# Word-line settling with a driver that has resistance

A read voltage is usable once the slowest point of the word line has reached it. For a uniform line of total resistance $R$ and total capacitance $C$, stepped by $\Delta V$ at one end, the far-end error falls to a small value $e$ after

$$t_0=\frac{4RC}{\pi^2}\,L,\qquad L=\ln\frac{4\,\Delta V}{\pi e}.$$

This page examines one assumption behind that formula: the driver holds the near end of the line exactly at the new voltage from the first instant, so its output resistance is zero. Giving the driver a resistance $R_s$ adds, to first order in $R_s/R$,

$$\delta t=\frac{8R_sC}{\pi^2}\,L .$$

The relative increase is $2R_s/R$.

## Model and conventions

- The line is uniform, and its capacitance goes to conductors at fixed potential.
- The position $x$ runs from 0 at the driver to 1 at the far end, in units of the line length.
- Before $t=0$ the whole line rests at the old read voltage. The voltage $v(x,t)$ is measured from that level, and the target is $\Delta V>0$.
- The error is $u=\Delta V-v$, so $u=\Delta V$ everywhere at the start.
- The driver is an ideal step of height $\Delta V$ in series with a constant resistance $R_s$. The ratio $\rho=R_s/R$ measures how far it is from ideal.
- No current leaves the far end.

The current toward the far end is $i=-(1/R)\,\partial v/\partial x$. Charge conservation gives $C\,\partial v/\partial t=-\partial i/\partial x$, and therefore

$$RC\,\frac{\partial u}{\partial t}=\frac{\partial^2u}{\partial x^2},\qquad \left.\frac{\partial u}{\partial x}\right|_{x=1}=0 .$$

## Where the assumption enters

The driver appears in the condition at $x=0$ and nowhere else. The voltage across $R_s$ is $\Delta V-v(0,t)=u(0,t)$, and it equals $R_s\,i(0,t)$. Since $\partial v/\partial x=-\partial u/\partial x$, this reads

$$u(0,t)=\rho\left.\frac{\partial u}{\partial x}\right|_{x=0}.$$

With $\rho=0$ it becomes $u(0,t)=0$: the near end has no error at any time after the step. That replacement is the assumption under study.

A product solution that satisfies the far-end condition is

$$u\propto\cos[k(1-x)]\,e^{-k^2t/(RC)} .$$

Its value at the driver is proportional to $\cos k$ and its slope there to $k\sin k$. The driver condition therefore selects the values of $k$ that obey

$$\cos k=\rho\,k\sin k .$$

For $\rho>0$ this is $\cot k=\rho k$. In each interval from $n\pi$ to $n\pi+\pi/2$, with $n=0,1,2,\dots$, the left side falls from infinity to zero while the right side rises, so there is one root $k_n$ per interval.

These modes are orthogonal by the Sturm–Liouville theorem. Projecting the uniform starting error on them gives the far-end error

$$u(1,t)=\Delta V\sum_{n=0}^{\infty}A_n\,e^{-k_n^2t/(RC)},$$

$$A_n=\frac{\int_0^1\cos(k_ny)\,dy}{\int_0^1\cos^2(k_ny)\,dy}=\frac{4\sin k_n}{2k_n+\sin 2k_n}=\frac{2\sin k_n}{k_n\,(1+\rho\sin^2k_n)} .$$

The last form uses the root condition to replace $\cos k_n$.

### Recovering the ideal-driver formula

For $\rho=0$ the lowest root is $k_0=\pi/2$, and its amplitude is $A_0=4/\pi$. Keeping this mode alone and setting the error equal to $e$ gives

$$e=\frac{4\,\Delta V}{\pi}\,e^{-\pi^2t_0/(4RC)} ,$$

which is the formula for $t_0$ at the top of the page. The assumption has thus fixed two numbers: the decay rate, through $k_0$, and the prefactor, through $A_0$. Both must be re-examined when it is dropped.

### Why one mode is enough here

The signs of $A_n$ alternate, because $\sin k_n$ has the sign $(-1)^n$. The root condition also gives $\sin^2k_n=1/(1+\rho^2k_n^2)$, which does not increase with $n$. For $\rho<1$ the function $s/(1+\rho s^2)$ grows with $s$ between 0 and 1, so $|A_n|$ falls with $n$. At $t>0$ the series is therefore alternating with decreasing terms, and everything after the first term is at most as large as the second term. The size of that term is evaluated below.

## The first correction

### Decay rate

Write $k_0=\pi/2-\delta$. The root condition becomes

$$\tan\delta=\rho\left(\frac{\pi}{2}-\delta\right).$$

To first order in $\rho$, $\delta=\pi\rho/2$. Hence

$$k_0=\frac{\pi}{2}(1-\rho)+O(\rho^2),\qquad \frac{1}{k_0^2}=\frac{4}{\pi^2}(1+2\rho)+O(\rho^2).$$

The decay time of the slowest mode is $RC/k_0^2$, so it grows by the factor $1+2\rho$.

There is a geometric reading of the factor 2. The condition $u(0)=\rho\,u'(0)$ says that the straight-line continuation of the error profile reaches zero at $x=-\rho$. To first order, the line behaves as if it were longer by the fraction $\rho$. A longer uniform line has more resistance and more capacitance in the same proportion, so its decay time scales as the length squared, and $(1+\rho)^2=1+2\rho+O(\rho^2)$.

### Prefactor

In terms of $\delta$,

$$A_0=\frac{4\cos\delta}{\pi-2\delta+\sin2\delta}.$$

The terms linear in $\delta$ cancel in the denominator, and $\cos\delta$ has no linear term. Therefore

$$A_0=\frac{4}{\pi}+O(\rho^2).$$

The prefactor has no first-order correction. The logarithm $L$ keeps its form, and the whole first-order effect comes from the decay rate.

### Settling time

With one mode, the time to reach the error $e$ is

$$t=\frac{RC}{k_0^2}\ln\frac{A_0\,\Delta V}{e}.$$

Inserting the two expansions at fixed $e$ gives

$$t=\frac{4RC}{\pi^2}(1+2\rho)L+O(\rho^2)=t_0+\frac{8R_sC}{\pi^2}L+O(\rho^2).$$

Two consequences follow:

1. **The first-order added time does not contain $R$.** Lowering the line resistance at fixed $R_s$ and $C$ shortens $t_0$ but leaves $\delta t$ unchanged, so the relative correction grows.
2. **The relative correction does not contain $\Delta V$ or $e$.** A tighter tolerance lengthens $t_0$ and $\delta t$ by the same factor.

### The next term as a check on size

Carrying the root condition one order further gives $1/k_0^2=(4/\pi^2)(1+\rho)^2+O(\rho^3)$. The prefactor gives $\ln A_0=\ln(4/\pi)-\pi^2\rho^2/8+O(\rho^3)$. Together they yield the second-order term

$$\delta t_2=\frac{4RC}{\pi^2}\,\rho^2\left(L-\frac{\pi^2}{8}\right).$$

It is positive when $L>\pi^2/8$.

## Size for a four-bit read step

The step is $\Delta V=$ 0.4 V, and the far end must settle within $e=$ 5 mV. These two values fix $L=$ 4.62.

The line and driver are a model with assumed parameters: $R=$ 50 kΩ, $C=$ 4 pF and $R_s=$ 2.5 kΩ. Then $RC=$ 200 ns and $\rho=$ 0.05. The times below belong to this model.

| Quantity | Time (ns) |
|---|---|
| Ideal driver, $t_0$ | 375 |
| First correction, $\delta t$ | 37.5 |
| Second-order term, $\delta t_2$ | 0.687 |
| Solution with the numerical root $k_0$ | 413 |

The first correction is 10% of the ideal-driver time. The numerical root gives an added time of 38.1 ns, so the first-order term supplies 98.3% of it. The second-order term is less than a tenth of the first.

The settling time from the numerical root follows the first-order line at small $R_s$ and bends above it as $R_s$ grows, so the first-order formula underestimates the wait for a weak driver. Both are plotted against $R_s$, together with the ideal-driver time $t_0$, for fixed $R=$ 50 kΩ, $C=$ 4 pF, $\Delta V=$ 0.4 V and $e=$ 5 mV.

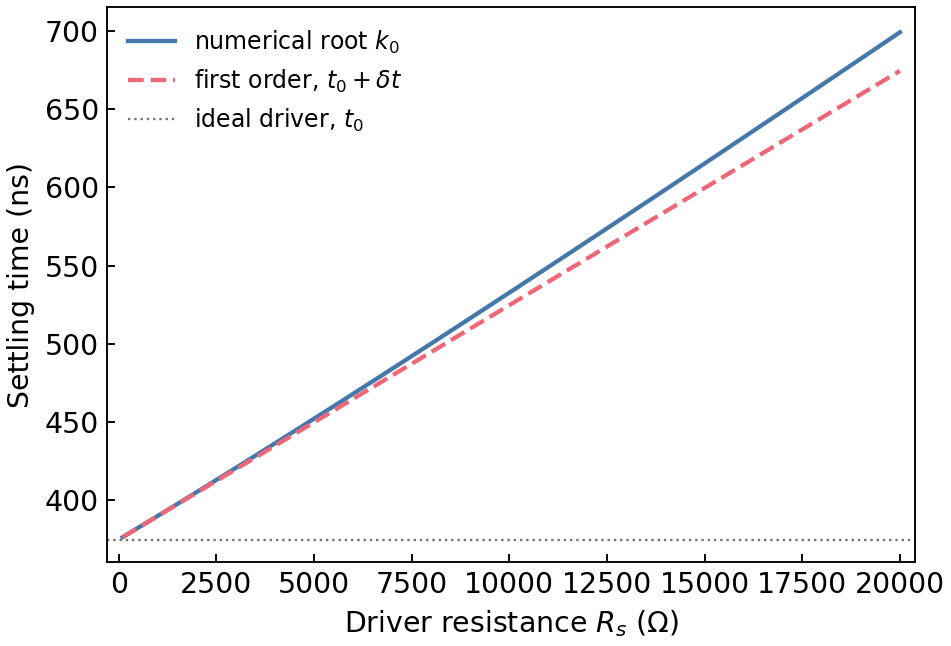

The one-mode treatment can be checked at the earliest time used here, $t_0$. With the driver resistance included, the second term of the series is then 8.3 × 10⁻¹⁶ times the first. By the alternating-series bound, all omitted modes together contribute no more than this fraction. Later times make the fraction smaller, because the second mode decays faster.

### What happens if the wait is not extended

Suppose the read circuit senses at $t_0$ although the driver has resistance. Expanding the one-mode error at this fixed time gives

$$u(1,t_0)=e\,(1+2\rho L)+O(\rho^2).$$

The factor $L$ appears because a small change in the decay rate acts over $L$ decay times. In the setting above the first-order excess is 2.31 mV. With the numerical root, the far-end error at $t_0$ is 7.66 mV, which violates the 5 mV tolerance. A correction of $2\rho$ in time is thus a correction of $2\rho L$ in the remaining error.

### Turning the correction into a driver requirement

If the wait is fixed at $t_w>t_0$, the first-order result can be solved for the driver resistance that uses up the spare time:

$$R_s=\frac{\pi^2\,(t_w-t_0)}{8\,C\,L}.$$

For an assumed wait of 400 ns and the same model line, this gives 1.68 kΩ. The second-order term at that resistance is 0.311 ns. Since it is positive, the first-order estimate of the permitted resistance is slightly high, and a wait chosen from it should include this extra time.

## Result to carry forward

For a uniform line with an open far end, a constant driver resistance $R_s\ll R$ and an error small enough for the slowest mode to dominate,

$$t\simeq\frac{4C}{\pi^2}\,(R+2R_s)\,\ln\frac{4\,\Delta V}{\pi e}.$$

To first order, driver resistance counts twice as much as the same amount of resistance spread along the line at fixed total capacitance.